## Premises

**Lecturer:** We shall express the one-loop two-point integrals with one or two loop momenta in the numerator through two scalar integrals. Set $\hbar=c=1$ and work in $d=4-2\epsilon$ dimensions, with a metric of signature $(+,-,\dots,-)$ and trace $g^\alpha{}_\alpha=d$. For loop momentum $q$ and external momentum $p$ the denominators are

$$D_0=q^2-m_0^2+i0,\qquad D_1=(q+p)^2-m_1^2+i0 .$$

We take $m_0,m_1>0$ and real $p^2<(m_0+m_1)^2$. Abbreviate the loop integration by

$$\langle F\rangle=\frac{(2\pi\mu)^{2\epsilon}}{i\pi^2}\int \mathrm d^dq\,F(q),$$

where the arbitrary mass $\mu>0$ keeps the mass dimension independent of $\epsilon$. The integrals are

$$A_0(m)=\Big\langle\frac1{q^2-m^2+i0}\Big\rangle,\qquad \{B_0,\,B^\alpha,\,B^{\alpha\beta}\}=\Big\langle\frac{\{1,\,q^\alpha,\,q^\alpha q^\beta\}}{D_0D_1}\Big\rangle. \tag{1}$$

**Student:** By power counting, every one of these diverges in four dimensions. What entitles us to do algebra with them?

**Lecturer:** The defining properties of dimensional regularisation, which are our premises. The bracket is linear, and it is unchanged by a shift of $q$. It is Lorentz covariant, so an integrand odd in $q$ gives zero, and $q^\alpha q^\beta$ multiplying a function of $q^2$ may be replaced by $g^{\alpha\beta}q^2/d$. The Euclidean Gaussian integral is $\int \mathrm d^dq_E\,e^{-tq_E^2}=(\pi/t)^{d/2}$. Results are continued analytically in $d$, and we keep $\epsilon\neq0$ until the poles have been identified.

## The scalar integrals and the tensor coefficients

**Student:** Then show me the poles, starting from those premises.

**Lecturer:** For $M^2>0$ the prescription $+i0$ permits the Wick rotation $q^0=iq_E^0$, which turns $q^2$ into $-q_E^2$ and supplies a factor $i$. Write

$$\frac1{(q_E^2+M^2)^n}=\frac1{\Gamma(n)}\int_0^\infty \mathrm dt\;t^{n-1}e^{-t(q_E^2+M^2)} .$$

The Gaussian integral leaves $\pi^{d/2}\int_0^\infty \mathrm dt\,t^{n-1-d/2}e^{-tM^2}$, which equals $\pi^{d/2}\,\Gamma(n-d/2)\,(M^2)^{d/2-n}$ for $d<2n$. Collecting the factors and continuing in $d$,

$$\Big\langle\frac1{(q^2-M^2+i0)^n}\Big\rangle=(-1)^n(4\pi\mu^2)^\epsilon\,\frac{\Gamma(n-2+\epsilon)}{\Gamma(n)}\,(M^2)^{2-n-\epsilon}. \tag{2}$$

Call the case $n=2$ $G(M^2)$. For $n=1$ use $\Gamma(\epsilon-1)=\Gamma(\epsilon)/(\epsilon-1)$. With $\Gamma(\epsilon)=1/\epsilon-\gamma_E+O(\epsilon)$, where $\gamma_E$ is Euler's constant, and with $\Delta=1/\epsilon-\gamma_E+\ln4\pi$, we get

$$\begin{aligned}G(M^2)&=\Gamma(\epsilon)\Big(\frac{4\pi\mu^2}{M^2}\Big)^{\epsilon}=\Delta-\ln\frac{M^2}{\mu^2}+O(\epsilon),\\ A_0(m)&=\frac{m^2G(m^2)}{1-\epsilon}=m^2\Big(\Delta+1-\ln\frac{m^2}{\mu^2}\Big)+O(\epsilon).\end{aligned} \tag{3}$$

**Student:** That handles one denominator. The $B$ integrals have two different ones.

**Lecturer:** Feynman's formula $1/(D_0D_1)=\int_0^1\mathrm dx\,[(1-x)D_0+xD_1]^{-2}$ joins them. Completing the square with $q'=q+xp$ gives $(1-x)D_0+xD_1=q'^2-M^2+i0$, where

$$M^2=(1-x)m_0^2+xm_1^2-x(1-x)p^2. \tag{4}$$

**Student:** You assumed $M^2>0$ for the Wick rotation, and the last term is negative for timelike $p$.

**Lecturer:** Rearrange it as

$$M^2=\big[(1-x)m_0-xm_1\big]^2+x(1-x)\big[(m_0+m_1)^2-p^2\big]. \tag{5}$$

In our range of $p^2$ the second term is positive for $0<x<1$, and at the end points $M^2$ equals $m_0^2$ or $m_1^2$. So $M^2>0$ on the whole interval.

Now put $q=q'-xp$ in the numerators and drop the terms odd in $q'$. Then $q^\alpha$ becomes $-xp^\alpha$, and $q^\alpha q^\beta$ becomes $g^{\alpha\beta}q'^2/d+x^2p^\alpha p^\beta$. Writing $q'^2=(q'^2-M^2)+M^2$ and using (3),

$$\frac1d\Big\langle\frac{q'^2}{(q'^2-M^2+i0)^2}\Big\rangle=\frac{A_0(M)+M^2G(M^2)}{4-2\epsilon}=\frac{(2-\epsilon)A_0(M)}{4-2\epsilon}=\frac12A_0(M).$$

The tensors therefore have the form

$$B^\alpha=p^\alpha B_1,\qquad B^{\alpha\beta}=g^{\alpha\beta}B_{00}+p^\alpha p^\beta B_{11}, \tag{6}$$

with scalar coefficients that depend on $p^2$ and the masses:

$$\begin{aligned}B_0&=\int_0^1\mathrm dx\,G(M^2),& B_1&=-\int_0^1\mathrm dx\,x\,G(M^2),\\ B_{00}&=\frac12\int_0^1\mathrm dx\,A_0(M),& B_{11}&=\int_0^1\mathrm dx\,x^2G(M^2).\end{aligned} \tag{7}$$

By (3), $G$ has residue $1$ at $\epsilon=0$ and $A_0(m)$ has residue $m^2$. Integrating over $x$ gives the pole parts

$$B_0\sim\frac1\epsilon,\qquad B_1\sim-\frac1{2\epsilon},\qquad B_{11}\sim\frac1{3\epsilon},\qquad B_{00}\sim\frac{P}{4\epsilon},\qquad P\equiv m_0^2+m_1^2-\frac{p^2}3. \tag{8}$$

## The vector integral

**Student:** Equation (7) already gives all four coefficients. What is left to reduce?

**Lecturer:** It gives four separate integrals. We shall show that the last three follow algebraically from $A_0$ and $B_0$. Subtracting the denominators gives $D_1-D_0=2q\cdot p+p^2+m_0^2-m_1^2$, so the two scalars containing $q$ can be written through the denominators:

$$2q\cdot p=D_1-D_0-f,\qquad q^2=D_0+m_0^2,\qquad f\equiv p^2+m_0^2-m_1^2. \tag{9}$$

Contract $B^\alpha$ with $2p_\alpha$. The decomposition (6) gives $2p^2B_1$, while the definition (1) gives

$$\Big\langle\frac{D_1-D_0-f}{D_0D_1}\Big\rangle=\Big\langle\frac1{D_0}\Big\rangle-\Big\langle\frac1{D_1}\Big\rangle-fB_0 .$$

The first bracket is $A_0(m_0)$. The second becomes $A_0(m_1)$ after the shift $q\to q-p$. Hence

$$2p^2B_1=A_0(m_0)-A_0(m_1)-fB_0, \tag{10}$$

and for $p^2\neq0$

$$\boxed{B_1=\frac{A_0(m_0)-A_0(m_1)-fB_0}{2p^2}} \tag{11}$$

**Student:** Here you shifted a quadratically divergent integral by $p$, and in (7) you shifted by $xp$. How do I know that the two routes agree?

**Lecturer:** Derive (10) from (7). By (3), $A_0(M)$ is proportional to $(M^2)^{1-\epsilon}$, so $\mathrm dA_0(M)/\mathrm dM^2=G(M^2)$. By (4), $\mathrm dM^2/\mathrm dx=2xp^2-f$. The chain rule gives

$$\frac{\mathrm d}{\mathrm dx}A_0(M)=(2xp^2-f)\,G(M^2).$$

Integrate from $0$ to $1$. The left side yields $A_0(m_1)-A_0(m_0)$, and the right side yields $-2p^2B_1-fB_0$. That is (10), with no expansion in $\epsilon$.

## The rank-two integral

**Student:** The next tensor has two unknown coefficients, so one contraction cannot determine it.

**Lecturer:** We have two contractions. The one with $g_{\alpha\beta}$ produces $q^2=D_0+m_0^2$ in the numerator, and the term $D_0$ cancels a denominator:

$$d\,B_{00}+p^2B_{11}=A_0(m_1)+m_0^2B_0. \tag{12}$$

The one with $2p_\alpha$ gives, by (9),

$$2p^\beta\big(B_{00}+p^2B_{11}\big)=\Big\langle\frac{q^\beta}{D_0}\Big\rangle-\Big\langle\frac{q^\beta}{D_1}\Big\rangle-fp^\beta B_1 .$$

The first bracket vanishes because its integrand is odd.

**Student:** Doesn't the second vanish for the same reason?

**Lecturer:** No, because $D_1$ is even in $q+p$ rather than in $q$. The shift $q\to q-p$ turns the numerator into $q^\beta-p^\beta$. The odd part drops out and leaves $-p^\beta A_0(m_1)$. Comparing the coefficients of $p^\beta$,

$$B_{00}+p^2B_{11}=\tfrac12\big[A_0(m_1)-fB_1\big]. \tag{13}$$

This too follows from (7). Integrating

$$\frac{\mathrm d}{\mathrm dx}\big[xA_0(M)\big]=A_0(M)+(2x^2p^2-fx)\,G(M^2)$$

from $0$ to $1$ gives $A_0(m_1)=2B_{00}+2p^2B_{11}+fB_1$, which is (13).

Subtract (13) from (12). The coefficient $B_{11}$ drops out, and

$$B_{00}=\frac{X}{2(d-1)},\qquad X\equiv A_0(m_1)+2m_0^2B_0+fB_1. \tag{14}$$

**Student:** So I set $d=4$ and get $B_{00}=X/6$.

**Lecturer:** That loses a finite term, because $X$ has a pole. By (3) and (8) its residue is

$$m_1^2+2m_0^2-\frac f2=\frac32\big(m_0^2+m_1^2\big)-\frac{p^2}2=\frac32P .$$

The prefactor expands as

$$\frac1{2(d-1)}=\frac1{6-4\epsilon}=\frac16+\frac\epsilon9+O(\epsilon^2).$$

Its term of order $\epsilon$ multiplies the pole and leaves $(\epsilon/9)\cdot3P/(2\epsilon)=P/6$. Up to terms that vanish as $\epsilon\to0$,

$$\boxed{B_{00}=\frac16\Big[A_0(m_1)+2m_0^2B_0+fB_1+m_0^2+m_1^2-\frac{p^2}3\Big]} \tag{15}$$

The pole of the right side is $P/(4\epsilon)$, in agreement with (8).

**Student:** Your extra term is proportional to that residue. Can't I absorb it by subtracting a constant along with the pole?

**Lecturer:** If you subtract $1/\epsilon+k$ in place of $1/\epsilon$ from every integral, the remainder of $B_{00}$ changes by $-kP/4$. The remainder of $X/6$ changes by $-k\cdot\frac16\cdot\frac32P$, which is the same amount. Their difference $P/6$ is therefore independent of $k$.

To finish, insert (15) into (13) and solve for $B_{11}$. For $p^2\neq0$, again up to terms that vanish with $\epsilon$,

$$B_{11}=\frac1{6p^2}\Big[2A_0(m_1)-2m_0^2B_0-4fB_1-m_0^2-m_1^2+\frac{p^2}3\Big]. \tag{16}$$

Equations (11), (15) and (16) are the Passarino–Veltman reduction of the two-point integrals up to rank two.

## More denominators: the Gram matrix

**Student:** Dividing by $p^2$ worked because there was a single external momentum. What replaces it when there are several?

**Lecturer:** A matrix inversion. Take $N=2$, $3$ or $4$ denominators $D_k=(q+p_k)^2-m_k^2+i0$, with $k=0,\dots,N-1$ and $p_0=0$. Let $T_0$, $T^\alpha$ and $T^{\alpha\beta}$ be the brackets of $1$, $q^\alpha$ and $q^\alpha q^\beta$ over their product, and let a superscript $(k)$ mean that $D_k$ is omitted. With sums running from $1$ to $N-1$, covariance gives

$$T^\alpha=\sum_jp_j^\alpha T_j,\qquad T^{\alpha\beta}=g^{\alpha\beta}T_{00}+\sum_{j,l}p_j^\alpha p_l^\beta T_{jl}.$$

The identity (9) becomes $2q\cdot p_k=D_k-D_0-f_k$, with $f_k=p_k^2+m_0^2-m_k^2$. Define the Gram matrix $Z_{kj}=2p_k\cdot p_j$ and assume $\det Z\neq0$, which makes the $p_j$ linearly independent. Contracting $T^\alpha$ with each $2p_k$ gives $\sum_jZ_{kj}T_j=T_0^{(k)}-T_0^{(0)}-f_kT_0$, so

$$T_j=\sum_k(Z^{-1})_{jk}\big[T_0^{(k)}-T_0^{(0)}-f_kT_0\big]. \tag{17}$$

At rank two the same contraction produces vector integrals, which are combinations of the $p_l$:

$$2p_{k\alpha}T^{\alpha\beta}=T^{\beta(k)}-T^{\beta(0)}-f_kT^\beta\equiv\sum_lR_{kl}\,p_l^\beta .$$

Comparing coefficients gives $2\delta_{kl}T_{00}+\sum_jZ_{kj}T_{jl}=R_{kl}$. Contraction with the metric gives $d\,T_{00}+\frac12\sum_{j,l}Z_{lj}T_{jl}=T_0^{(0)}+m_0^2T_0$. The matrix trace of the first relation shows that this double sum equals $\operatorname{tr}R-2(N-1)T_{00}$. Therefore

$$T_{00}=\frac{T_0^{(0)}+m_0^2T_0-\frac12\operatorname{tr}R}{d-N+1},\qquad T_{jl}=\sum_k(Z^{-1})_{jk}\big(R_{kl}-2\delta_{kl}T_{00}\big). \tag{18}$$

For $N=2$ we have $Z=2p^2$ and $R=A_0(m_1)-fB_1$, and these formulas return (11), (14) and (13).

## The limit of vanishing momentum squared

**Student:** Then the Gram determinant vanishes at $p^2=0$. For unequal masses, (11) seems to say that $B_1$ has a pole there.

**Lecturer:** Its numerator vanishes there too, as we can show by expanding $B_0$. From now on we drop terms that vanish with $\epsilon$, take $m_0\neq m_1$, and write

$$\kappa=m_0^2-m_1^2,\qquad L=\ln\frac{m_0^2}{m_1^2},\qquad \Lambda=\Delta-\ln\frac{m_1^2}{\mu^2},\qquad y=(1-x)m_0^2+xm_1^2 .$$

Then $f=\kappa+p^2$ and $\ln M^2=\ln y+\ln[1-p^2x(1-x)/y]$. Equation (5) at $p^2=0$ shows that $x(1-x)/y\le(m_0+m_1)^{-2}$. For $|p^2|<(m_0+m_1)^2$ the series of the second logarithm thus converges uniformly in $x$ and may be integrated term by term:

$$B_0=\sum_{n=0}^\infty b_n\,(p^2)^n,\qquad b_n=\frac1n\int_0^1\mathrm dx\,\Big[\frac{x(1-x)}{y}\Big]^n\quad(n\ge1). \tag{19}$$

The same argument gives convergent power series for the other three integrals in (7). For $b_0$, change variable from $x$ to $y$, with $\mathrm dy=-\kappa\,\mathrm dx$:

$$b_0=\frac1\kappa\int_{m_1^2}^{m_0^2}\mathrm dy\,\Big(\Delta-\ln\frac y{\mu^2}\Big)=\frac{A_0(m_0)-A_0(m_1)}{\kappa}=\Lambda+1-\frac{m_0^2L}\kappa. \tag{20}$$

The numerator of (11) is therefore $\kappa b_0-(\kappa+p^2)B_0$, which is zero at $p^2=0$. At that point (10) is a relation among the scalar integrals and places no condition on $B_1$.

**Student:** Then I put $B_0=b_0$ in that numerator, get $-p^2b_0$, and conclude that $B_1(0)=-b_0/2$.

**Lecturer:** You have dropped the term $-\kappa b_1p^2$, which is of the same order as the one you kept. With the full series (19) the constant terms cancel, and division by $2p^2$ gives

$$B_1=-\frac12\sum_{n=0}^\infty\big(b_n+\kappa\,b_{n+1}\big)(p^2)^n,\qquad B_1(0)=-\frac12\big(b_0+\kappa b_1\big). \tag{21}$$

Your answer holds for equal masses, where (11) gives $B_1=-B_0/2$. For unequal masses we need the slope $b_1$, which is positive by (19). Since $x=(m_0^2-y)/\kappa$ and $1-x=(y-m_1^2)/\kappa$,

$$b_1=\frac1{\kappa^3}\int_{m_1^2}^{m_0^2}\mathrm dy\,\Big(m_0^2+m_1^2-y-\frac{m_0^2m_1^2}y\Big)=\frac{m_0^2+m_1^2}{2\kappa^2}-\frac{m_0^2m_1^2L}{\kappa^3}. \tag{22}$$

Insert (20) and (22) into (21), and use $\kappa+m_1^2=m_0^2$ to combine the logarithms:

$$B_1(0)=-\frac12\Big[\Lambda+\frac{3m_0^2-m_1^2}{2\kappa}-\frac{m_0^4L}{\kappa^2}\Big]. \tag{23}$$

**Student:** And the rank-two coefficients? Equation (16) divides by $p^2$ a second time.

**Lecturer:** Take $B_{00}$ first. In (15) set $f=\kappa$ and $A_0(m_1)=m_1^2(\Lambda+1)$, and insert (20) and (23). Inside the square bracket the terms in $\Lambda$ add to $\frac32(m_0^2+m_1^2)\Lambda$, those in $L$ add to $-\frac32m_0^4L/\kappa$, and the rest add to $\frac94(m_0^2+m_1^2)$. Thus

$$B_{00}(0)=\frac{m_0^2+m_1^2}4\Big(\Lambda+\frac32\Big)-\frac{m_0^4L}{4\kappa}. \tag{24}$$

As a check, (12) at $p^2=0$ reads $d\,B_{00}(0)=A_0(m_1)+m_0^2B_0(0)$. The right side has residue $m_0^2+m_1^2$, and $1/d=\frac14+\frac\epsilon8+O(\epsilon^2)$. So $B_{00}(0)=\frac14[A_0(m_1)+m_0^2b_0]+\frac18(m_0^2+m_1^2)$, which is (24) again.

Since $B_{11}$ has a power series, $6B_{11}(0)$ is the coefficient of $p^2$ in the square bracket of (16). By (19) and (21) that coefficient is

$$-2m_0^2b_1+2(b_0+\kappa b_1)+2\kappa(b_1+\kappa b_2)+\tfrac13 ,$$

so

$$B_{11}(0)=\frac13\big[b_0+(2\kappa-m_0^2)\,b_1+\kappa^2b_2\big]+\frac1{18}. \tag{25}$$

The first division by $p^2$ brought in the first derivative of $B_0$, and the second has brought in its second derivative.

## Numerical illustration: electron and muon masses

**Student:** With an electron on one line and a muon on the other, does the logarithm $L$ of the mass ratio take over?

**Lecturer:** In (20), (23) and (24) it is multiplied by a power of $m_0^2$, and $m_0^2L\to0$ as $m_0\to0$. Choose $\mu=m_1$, so that $\Lambda=\Delta$, and let a bar denote a quantity with its term in $\Delta$ removed. Those terms balance on the two sides of (11), (15) and (16), so the barred quantities obey the same equations. As $m_0/m_1\to0$ we find $\bar b_0\to1$, $\bar B_1(0)\to-\frac14$ and $\bar B_{00}(0)\to\frac38m_1^2$.

Now let $m_0$ be the electron mass and $m_1$ a model muon mass, with the assumed round ratio $m_1/m_0$ = 207; the numbers belong to this model. Then $m_0^2/m_1^2$ = 2.33 × 10⁻⁵ and $L$ = −10.67. Equations (20), (22) and (19) give $\bar b_0$ = 0.999751, $m_1^2b_1$ = 0.499786 and $m_1^4b_2$ = 0.166472.

We approach $p^2=0$ from spacelike momenta. In the first three rows of the table, $\bar B_0$ comes from its integral in (7), and the tensor coefficients come from (11), (15) and (16). The last row comes from (20), (23), (24) and (25).

| $-p^2/m_1^2$ | $\bar B_0$ | $\bar B_1$ | $\bar B_{00}/m_1^2$ | $\bar B_{11}$ |
|---|---|---|---|---|
| 1 | 0.613570 | -0.113698 | 0.426797 | 0.04049 |
| 0.1 | 0.951359 | -0.233723 | 0.381749 | 0.10294 |
| 0.01 | 0.994770 | -0.248326 | 0.375701 | 0.11028 |
| 0 | 0.999751 | -0.249988 | 0.375009 | 0.11111 |

Each tensor coefficient in the table agrees with the direct evaluation of its own integral in (7).

**Student:** The entries stay finite. Where has the small Gram determinant gone?

**Lecturer:** Into a cancellation. In the third row, in units of $m_1^2$, the numerator of (11) is the difference between $\bar A_0(m_0)-\bar A_0(m_1)$ = -0.999728 and $f\bar B_0$ = -1.004694, which leaves 0.004967. By (11), an error in $\bar B_0$ enters $\bar B_1$ magnified by $|f/(2p^2)|$. That factor is 1.00 in the first row and 50.5 in the third, whereas the series (21) contains no division by $p^2$.

**Student:** And what would my two shortcuts have given at $p^2=0$?

**Lecturer:** Omitting the slope $b_1$ gives -0.499876 for $\bar B_1(0)$, about twice the correct value -0.249988. Setting $d=4$ in (14) before taking account of the pole gives 0.208338 for $\bar B_{00}(0)/m_1^2$. The missing term $P/(6m_1^2)$ = 0.166671 restores the correct value, $\bar B_{00}(0)/m_1^2$ = 0.375009.

The curve of $\bar B_1$ from (11) levels off at -0.249988 as $p^2\to0$, despite the division by $p^2$, and stays well above the value $-\bar b_0/2$ of your first shortcut. It is plotted against $-p^2/m_1^2$ for $m_1/m_0$ = 207 and $\mu=m_1$. The first two terms of the series (21) follow it closely at small $|p^2|$, where (11) suffers from the cancellation, and rise above it as $-p^2$ approaches $m_1^2$.

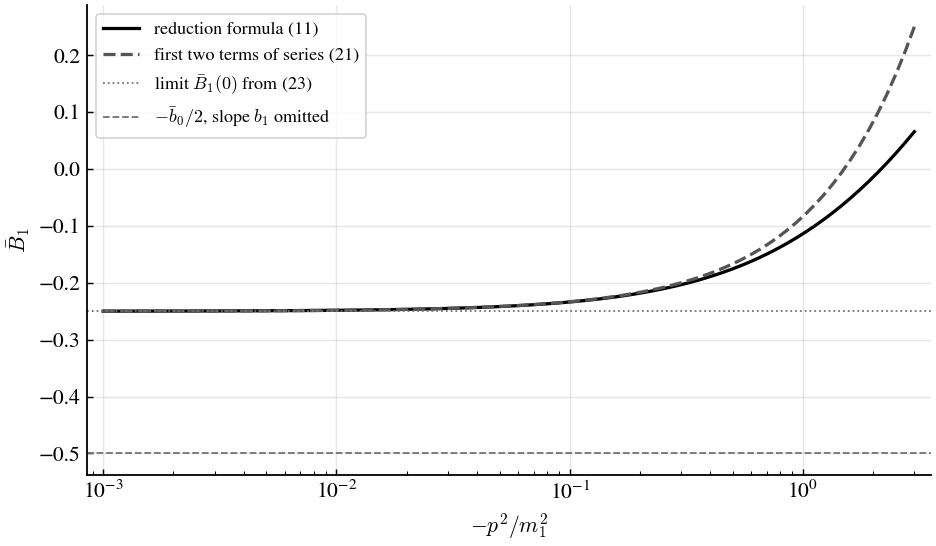

